SURFACE HEAT CAPACITY OF A SUSPENDED OXIDE FILM: SOLUTION KEY

QUESTION

A suspended gate-oxide film is modelled as an isotropic elastic plate of thickness d = 100 nm with two stress-free faces, at T = 10 K. Assumed model parameters are the longitudinal speed cₗ = 6000 m/s and the transverse speed cₜ = 4000 m/s. Predict how the surface part of the lattice heat capacity, and its ratio r to the bulk part, respond when one condition is changed and all others are kept:

(a) the thickness is halved;
(b) the temperature is halved;
(c) the density is multiplied by 1.2 at fixed elastic constants;
(d) cₜ is multiplied by 0.9 at fixed cₗ and density;
(e) one face, then both faces, are clamped (zero displacement).

Premises: the vibrations are harmonic, with frequencies linear in wave vector. The film area A is so large that its edges are left out. The smoothed mode density g(ω) keeps its volume and area terms. The length ħcₗ/(kB T) is below a tenth of the thickness in every case.

SOLUTION

1. The surface term

Write a = 1/cₜ² and b = 1/cₗ², so a > b. By scaling, a face of area S adds g_s = S F ω/(8π), where F depends on the speeds and the boundary condition. To find F, consider Λ = Σ ln(ω_j² + s²) over all modes, with s real. This is the logarithm of the determinant of the dynamic stiffness at imaginary frequency, up to a constant.

Take a plane inside an infinite solid and a wave vector k along it. Let Z₊ and Z₋ be the matrices that give the force per area needed to displace the face of each half-space. The block formula for determinants (Schur complement) gives two changes of Λ:

clamping the plane: −ln det(Z₊ + Z₋)
cutting it into two free faces: ln det Z₊ + ln det Z₋ − ln det(Z₊ + Z₋)

Each case creates two equal faces, so one face receives half, called L.

Disturbances decay from the face as exp(−pz) and exp(−qz), with p² = k² + bs² and q² = k² + as². For motion in the plane of k and the normal, with Z in units of ρcₜ²,

det Z₊ = [(q² + k²)² − 4k²pq]/(pq − k²)
det(Z₊ + Z₋) = 4pq(q² − k²)²/(pq − k²)²

Motion parallel to the face and normal to k has Z = q. Apart from constants, the sums are

free: L = ln{[(q² + k²)² − 4k²pq]/s²} − ½ ln p
clamped: L = ln[(pq − k²)/s²] − ½ ln p − ln q

Both have the form L = m ln k + φ(x), with x = s²/k² and m constant. The surface part of Λ is (S/4π)∫L d(k²). Differentiate it twice with respect to s². Since φ′ vanishes at large x, the integral gives −Sφ′(0)/(4πs²). The mode density g_s gives −SF/(16πs²). Hence F = 4φ′(0).

For small x,

(2 + ax)² − 4√[(1 + ax)(1 + bx)] = 2(a − b)x + [a² + (a − b)²/2]x² + …
√[(1 + ax)(1 + bx)] − 1 = (a + b)x/2 − (a − b)²x²/8 + …

Dividing each by x, taking the logarithm and adding the slopes of the terms in p and q gives

F_free = (3a² − 3ab + 2b²)/(a − b) = 3a + 2b²/(a − b)
F_clamped = −(3a² + ab + 2b²)/(a + b)

In terms of the speeds,

F_free = (2cₜ⁴ − 3cₜ²cₗ² + 3cₗ⁴)/[cₜ²cₗ²(cₗ² − cₜ²)]

For a scalar field with speed c, L = ±½ ln √(k² + s²/c²), so F = ±1/c², plus for free and minus for clamped.

Check of the scalar case by counting: a plate with free faces has cross wave numbers nπ/d, with n running over all whole numbers from zero. Each branch adds Aω/(2πc²) above its threshold. The number of open branches averages to ωd/(πc) + ½. The ½ gives Aω/(4πc²), which is Sω/(8πc²), where S is twice A.

2. Heat capacity

Put τ = kB T/ħ and M = 1/cₗ³ + 2/cₜ³. The bulk mode density is Adω²M/(2π²). A mode with x = ħω/(kB T) contributes kB x²eˣ/(eˣ − 1)². The integrals over x, with weights x² and x, are 4π⁴/15 and 6ζ(3). With ΣF the sum over the two faces,

C_b/A = (2π²/15) kB τ³ M d
C_s/A = [3ζ(3)/(4π)] kB τ² ΣF
r = C_s/C_b = [45ζ(3)/(8π³)] ΣF/(M τ d)

At the start both faces are free, so ΣF is twice F_free. This gives C_s/A = 3.15 × 10⁻⁶ J/(m² K), C_b/A = 1.46 × 10⁻⁴ J/(m² K) and r = 2.15 %.

3. Responses

(a) Thickness halved

Reasoning: the faces keep their area, so C_s stays. The volume halves, so C_b halves and r doubles. The total heat capacity therefore falls by less than half.

Calculation: r = 4.31 %. The total is 0.511 of its starting value.

(b) Temperature halved

Reasoning: C_s follows T² and falls to a quarter. C_b follows T³ and falls to an eighth. Both parts fall, yet r doubles, as in (a).

Calculation: C_s/A = 7.88 × 10⁻⁷ J/(m² K) and r = 4.31 %. The total is 0.128 of its starting value.

(c) Density multiplied by 1.2

Reasoning: at fixed elastic constants both speeds vary as ρ^(−1/2). F has the dimension of 1/speed², so C_s grows as ρ. M has the dimension of 1/speed³, so C_b grows as ρ^(3/2). Both parts rise and r falls as ρ^(−1/2).

Calculation: C_s rises by the factor 1.20 and C_b by 1.31. The ratio becomes r = 1.97 %.

(d) Transverse speed multiplied by 0.9

Reasoning: a lower cₜ means a larger a. In F_free the term 3a grows while 2b²/(a − b) shrinks. The derivative

dF_free/da = 3 − 2b²/(a − b)²

is positive when a/b = cₗ²/cₜ² exceeds 1 + √(2/3) = 1.82. The film starts at 2.25, and the ratio grows during the change, so C_s rises. Because the second term shrinks, the rise stays below the factor 1.23 by which a grows.

In the bulk part, the transverse term 2/cₜ³ makes up 0.871 of M at the start, and this term grows as 1/cₜ³. M therefore grows by 1 + 0.871 × (1.37 − 1) = 1.32. This exceeds the upper bound for C_s, so r must fall.

Calculation: C_s rises by the factor 1.13, C_b by 1.32, and r = 1.84 %.

The value relative to the start is plotted for C_s, C_b and r against the factor multiplying cₜ, for two free faces with cₗ = 6000 m/s, the density, d = 100 nm and T = 10 K held fixed. As cₜ is lowered, C_b rises and r falls over the whole range, whereas C_s first falls to a shallow minimum at the factor 1.11 and then rises. The start already lies on the rising side of this minimum, and from there C_b climbs faster than C_s.

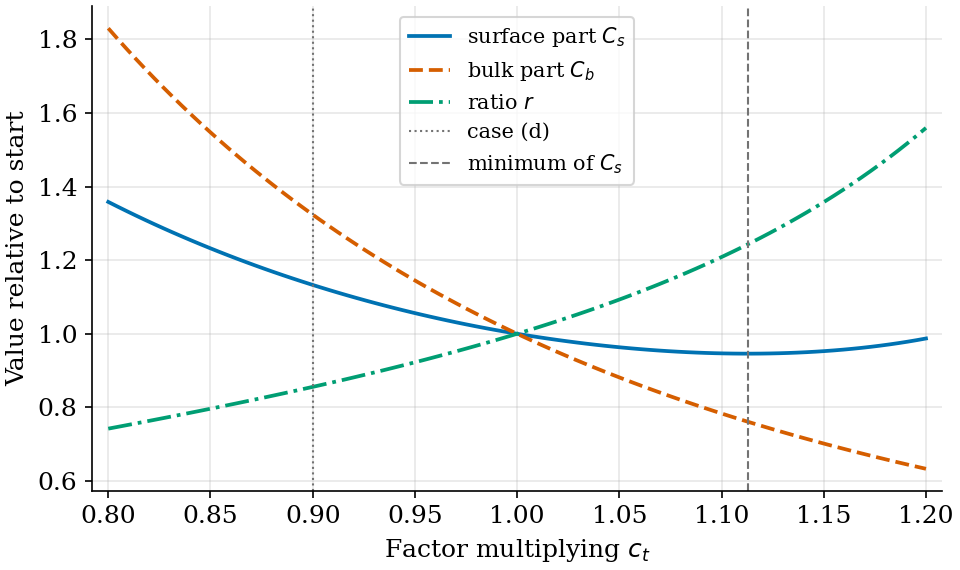

(e) Faces clamped

Reasoning: F_clamped is negative, so clamping one face lowers C_s while C_b stays. In a scalar field with one free and one clamped face the two terms would cancel. In the elastic film their sum is

F_free + F_clamped = 2b²/(a − b) + 2(a − b)b/(a + b)

Both terms are positive for a > b, so a positive surface part remains. With both faces clamped C_s is negative, and the total lies below the bulk term.

Calculation: with one face clamped, C_s keeps 0.142 of its starting value and r = 0.306 %. With both clamped, r = −1.54 %.

4. Summary

Case | C_s/A in J/(m² K) | C_b/A in J/(m² K) | r in % | total relative to start
Start | 3.15 × 10⁻⁶ | 1.46 × 10⁻⁴ | 2.15 | 1
(a) half thickness | 3.15 × 10⁻⁶ | 7.31 × 10⁻⁵ | 4.31 | 0.511
(b) half temperature | 7.88 × 10⁻⁷ | 1.83 × 10⁻⁵ | 4.31 | 0.128
(c) higher density | 3.78 × 10⁻⁶ | 1.92 × 10⁻⁴ | 1.97 | 1.31
(d) lower cₜ | 3.57 × 10⁻⁶ | 1.94 × 10⁻⁴ | 1.84 | 1.32
(e) one face clamped | 4.47 × 10⁻⁷ | 1.46 × 10⁻⁴ | 0.306 | 0.982
(e) both faces clamped | −2.26 × 10⁻⁶ | 1.46 × 10⁻⁴ | −1.54 | 0.964

The values belong to the model film with its assumed speeds. In (c) and (d) the surface part rises while r falls, because the bulk part rises by a larger factor. In (b) the surface part falls while r rises, because the bulk part falls by a larger factor. In (e) the bulk part is fixed, so the surface part and r change by the same factor.